# Superparaelectric clusters: susceptibility, nonlinearity and blocking

## Model and result

BaTiO₃ nanocrystals sit in a glass matrix, $N$ per unit volume. Each is one cluster.

- Each cluster carries a permanent moment of fixed magnitude $p$. It can turn, at energy $-\mathbf p\cdot\mathbf E$.
- Clusters are independent: each feels the macroscopic field $E$.
- $P$ is the polarisation due to the clusters' orientation, taken along $E$. The background response of glass and crystal is not part of $P$.
- Turning requires crossing a barrier $U=KV$, with $V$ the crystal volume and $K$ an energy density. The mean residence time in one direction at zero field is $\tau=\tau_0e^{U/kT}$.

SI units; $k$ is Boltzmann's constant; fields vary as $e^{-i\omega t}$; $\chi=\chi'+i\chi''$. A cluster counts as blocked at angular frequency $\omega$ when $\omega\tau>1$. The blocking temperature $T_b$ is defined by $\omega\tau(T_b)=1$.

To third order in $P$,

$$E=a_1P+a_3P^3,\qquad a_1=\frac{3kT}{Np^2},\qquad a_3=\frac{9kT}{5N^3p^4},$$

$$\chi_1=\frac{1}{\varepsilon_0a_1}=\frac{Np^2}{3\varepsilon_0kT},\qquad T_b=\frac{U}{k\ln[1/(\omega\tau_0)]}\quad(\omega\tau_0<1).$$

## Route 1: entropy at fixed polarisation, then fluctuations

**Picture.** All directions have equal energy at zero field. A cluster keeps its direction until it escapes over the barrier, then takes a new direction drawn uniformly from the sphere.

**Free energy.** Let $u=\cos\theta$ be measured from the axis of $P$, and $m=P/(Np)$. Write the density of $u$ on $[-1,1]$ as $\tfrac12(1+g)$, and let $\langle\cdot\rangle=\tfrac12\int_{-1}^{1}\cdot\,du$. The constraints are

$$\langle g\rangle=0,\qquad \langle ug\rangle=m.$$

At zero field the energy is constant, so the free energy per volume is entropic. Relative to the uniform distribution,

$$f=NkT\,\langle(1+g)\ln(1+g)\rangle=NkT\left\langle\frac{g^2}{2}-\frac{g^3}{6}+\frac{g^4}{12}-\dots\right\rangle .$$

Minimise order by order in $m$, with $g=g_1+g_2+g_3+\dots$

*First order.* Minimising $\langle g_1^2\rangle/2$ at $\langle ug_1\rangle=m$ gives $g_1=3mu$. The constraints are then used up, so $g_2,g_3,\dots$ are orthogonal to $1$ and $u$.

*Order $m^2$ of $f$.* $\langle g_1^2\rangle/2=3m^2/2$.

*Order $m^3$ of $f$.* $\langle g_1g_2\rangle=0$ and $\langle g_1^3\rangle=0$, so nothing remains.

*Order $m^4$ of $f$.* Since $\langle g_1g_3\rangle=0$, what remains is

$$\tfrac12\langle g_2^2\rangle-\tfrac12\langle g_1^2g_2\rangle+\tfrac1{12}\langle g_1^4\rangle .$$

The minimising $g_2$ is the part of $g_1^2/2$ orthogonal to $1$ and $u$, hence proportional to $P_2(u)=(3u^2-1)/2$. Put $g_2=b\,m^2P_2$. With $\langle P_2^2\rangle=1/5$, $\langle u^2P_2\rangle=2/15$ and $\langle u^4\rangle=1/5$, the coefficient of $m^4$ is

$$\frac{b^2}{10}-\frac{3b}{5}+\frac{27}{20}.$$

Its minimum is at $b=3$ and equals $9/20$. Therefore

$$f=NkT\left(\frac32m^2+\frac9{20}m^4+\dots\right).$$

**Field.** At constant temperature $E=\partial f/\partial P$, so

$$E=\frac{1}{Np}\frac{\partial f}{\partial m}=\frac{kT}{p}\left(3m+\frac95m^3\right).$$

Inserting $m=P/(Np)$ gives $a_1$, $a_3$ and $\chi_1$ as stated.

**Blocking.** At zero field a cluster has not jumped by time $t$ with probability $e^{-t/\tau}$. After a jump its direction is uncorrelated with the old one. Hence

$$\langle u(0)u(t)\rangle=\tfrac13e^{-t/\tau}.$$

Independent clusters add their fluctuations. The classical fluctuation–dissipation theorem gives

$$\chi''(\omega)=\frac{\omega Np^2}{\varepsilon_0kT}\int_0^\infty\langle u(0)u(t)\rangle\cos\omega t\,dt=\chi_1\frac{\omega\tau}{1+\omega^2\tau^2}.$$

At fixed $T$ the loss peaks at $\omega\tau=1$, the blocking border. Setting $\omega\tau_0e^{U/kT_b}=1$ and taking logarithms gives $T_b$.

## Route 2: rate equations for six wells

**Picture.** In each crystal the moment points along one of the six cube-axis directions $\mathbf e_i$. It jumps by 90° to any of the four perpendicular directions with equal probability. The crystals are oriented at random.

Let $x_i=p\,\mathbf e_i\cdot\mathbf E/kT$. The field shifts well $i$ by $-kTx_i$ and leaves the barrier tops fixed. Escape from well $i$ then costs $U+kTx_i$, taken positive, and the occupation probabilities obey

$$\tau\,\dot n_i=-n_ie^{-x_i}+\frac14\sum_{j\perp i}n_je^{-x_j}.$$

**Steady state.** Put $F_i=n_ie^{-x_i}$. In the steady state each $F_i$ is the mean of its four perpendicular neighbours. Opposite wells share neighbours, so their $F$ are equal. The largest $F$ is a mean of values that do not exceed it, so all $F$ are equal. Thus $n_i\propto e^{x_i}$.

Let the field have direction cosines $\nu_1,\nu_2,\nu_3$ on the crystal axes, and let $x=pE/kT$. The reduced polarisation along $\mathbf E$ is

$$m=\frac{\sum_a\nu_a\sinh(x\nu_a)}{\sum_a\cosh(x\nu_a)}=\frac{x+S_4x^3/6+\dots}{3+x^2/2+\dots}=\frac x3+\frac{S_4-1}{18}x^3+\dots,$$

with $S_4=\sum_a\nu_a^4$. For a field along a cube axis $S_4=1$ and the cubic term vanishes, so the orientation average matters. Over random orientations $\overline{\nu_a^4}=1/5$, hence $\overline{S_4}=3/5$ and

$$m=\frac x3-\frac{x^3}{45}+\dots$$

Components of $P$ transverse to $\mathbf E$ average to zero.

**Inversion.** Try $x=3m+\beta m^3$. The terms in $m^3$ must cancel:

$$\frac\beta3-\frac{27}{45}=0\quad\Rightarrow\quad\beta=\frac95 .$$

With $E=kTx/p$ and $m=P/(Np)$ this gives $a_1$, $a_3$ and $\chi_1$ again.

**Alternating field.** Take crystal axis $a$, with wells $+$ and $-$, and let $d=n_+-n_-$. Both wells receive the same inflow, which cancels in the difference:

$$\tau\dot d=-n_+e^{-x_a}+n_-e^{x_a}.$$

To first order in the field $n_++n_-=1/3$ multiplies $x_a$, so

$$\tau\dot d=-d+\frac{x_a}{3},\qquad d=\frac{x_a/3}{1-i\omega\tau}.$$

The same factor holds on all three axes. The linear response is therefore isotropic in each crystal:

$$\chi(\omega)=\frac{\chi_1}{1-i\omega\tau}.$$

Its phase lag is $\arctan\omega\tau$, which reaches 45° at $\omega\tau=1$. With $\tau=\tau_0e^{U/kT}$ this border lies at the stated $T_b$.

## What each route assumes

**Both routes**

- Independent clusters of equal $p$ and $U$, with the macroscopic field acting on each.
- $p$, $U$ and $\tau_0$ do not depend on temperature; $p$ does not depend on field.
- Time spent in crossing a barrier carries no statistical weight.
- For $a_1$ and $a_3$: equilibrium in a static field, expanded to third order in $P$.
- For $T_b$: linear response, the activated residence time, and the criterion $\omega\tau=1$.

**Route 1 alone**

- A continuum of equivalent directions.
- Each jump erases the memory of the old direction.
- The classical fluctuation–dissipation theorem.

**Route 2 alone**

- Six wells per crystal and 90° jumps.
- Barrier tops that the field does not shift.
- Random crystal orientation, needed for $a_3$ but not for $\chi_1$ or $T_b$.

**The geometry matters for $a_3$.** Suppose each crystal has two opposite wells on one randomly oriented axis. Then

$$m=\int_0^1u\tanh(xu)\,du=\frac x3-\frac{x^3}{15}+\dots,$$

which leaves $\chi_1$ unchanged but inverts to $a_3=27kT/(5N^3p^4)$, three times the value above.

## Consequences and a model calculation

**Size.** Let the crystals have polarisation $P_s$ and fill a volume fraction $\phi$. Then $p=P_sV$, $N=\phi/V$, and

$$\chi_1=\frac{\phi P_s^2V}{3\varepsilon_0kT},\qquad a_3=\frac{9kT}{5\phi^3P_s^4V},\qquad T_b=\frac{KV}{k\ln[1/(\omega\tau_0)]}.$$

At fixed $\phi$, $P_s$ and $K$, larger crystals give a larger $\chi_1$, a smaller $a_3$ and a higher $T_b$.

**Arrhenius law.** The definition of $T_b$ reads

$$\ln\omega=-\ln\tau_0-\frac{U}{kT_b},$$

a straight line against $1/T_b$ with slope $-U/k$.

**Temperature sweep.** At fixed $\omega$ the factor $1/T$ in $\chi_1$ shifts the loss maximum. Setting $\partial\ln\chi''/\partial T=0$ gives

$$\tanh(\ln\omega\tau)=\frac{kT}{U}.$$

The left side falls with $T$ and the right side rises, so there is one solution. It has $\omega\tau>1$ and so lies below $T_b$.

**Input.** The lattice constants of tetragonal BaTiO₃ at 300 K are $a$ = 3.994 Å and $c$ = 4.034 Å (compiled values, Wikipedia). The model crystal is assumed to keep them and to be a block with 6 cells along each edge. Also assumed are $P_s$ = 0.03 C/m², $\phi$ = 0.001, $K$ = 3 × 10⁶ J/m³ and $\tau_0$ = 10⁻¹² s.

**Output at 300 K**

| Quantity | Value |
|---|---|
| $V$ | 13.9 nm³ |
| $p$ | 4.17 × 10⁻²⁸ C m |
| $N$ | 7.19 × 10²² m⁻³ |
| $\chi_1$ | 0.114 |
| $a_3$ | 6.62 × 10²⁰ V m⁵ C⁻³ |
| $U$ | 0.260 eV |

**Independence.** If neighbours added the Lorentz field $P/(3\varepsilon_0)$, the field on a cluster would change to first order by the fraction $\chi_1/3$ = 0.0379.

**Nonlinearity.** In a static field of 5 × 10⁶ V/m, $pE/kT$ = 0.503. The polarisation of free rotors is $P=Np(\coth x-1/x)$. Put into $a_1P$ alone, it returns 4.918 × 10⁶ V/m; with $a_3P^3$ added, it returns 4.998 × 10⁶ V/m.

**Blocking.** For $\omega/2\pi$ = 10³ s⁻¹, $T_b$ = 159.9 K, and the loss maximum on a temperature sweep lies at 159.5 K. For $\omega/2\pi$ = 10⁶ s⁻¹, $T_b$ = 252.2 K. At 300 K the model clusters are unblocked at both frequencies.

The blocking criterion $\omega\tau(T_b)=1$ is illustrated by the loss $\chi''=\chi_1\omega\tau/(1+\omega^2\tau^2)$, plotted against temperature at $\omega/2\pi$ = 10³ s⁻¹ and 10⁶ s⁻¹, with $U$ = 0.260 eV, $\tau_0$ = 10⁻¹² s, $P_s$ = 0.03 C/m² and $\phi$ = 0.001 held fixed. Each curve peaks close to its own $T_b$, marked by a vertical line. At the higher frequency the peak lies at a higher temperature and is lower and broader.

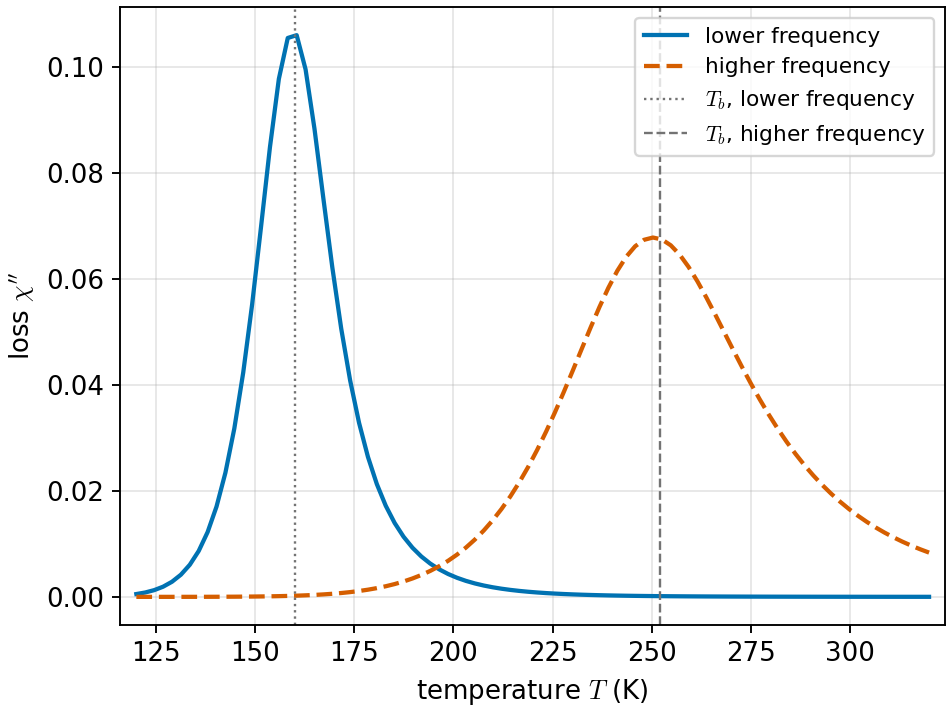

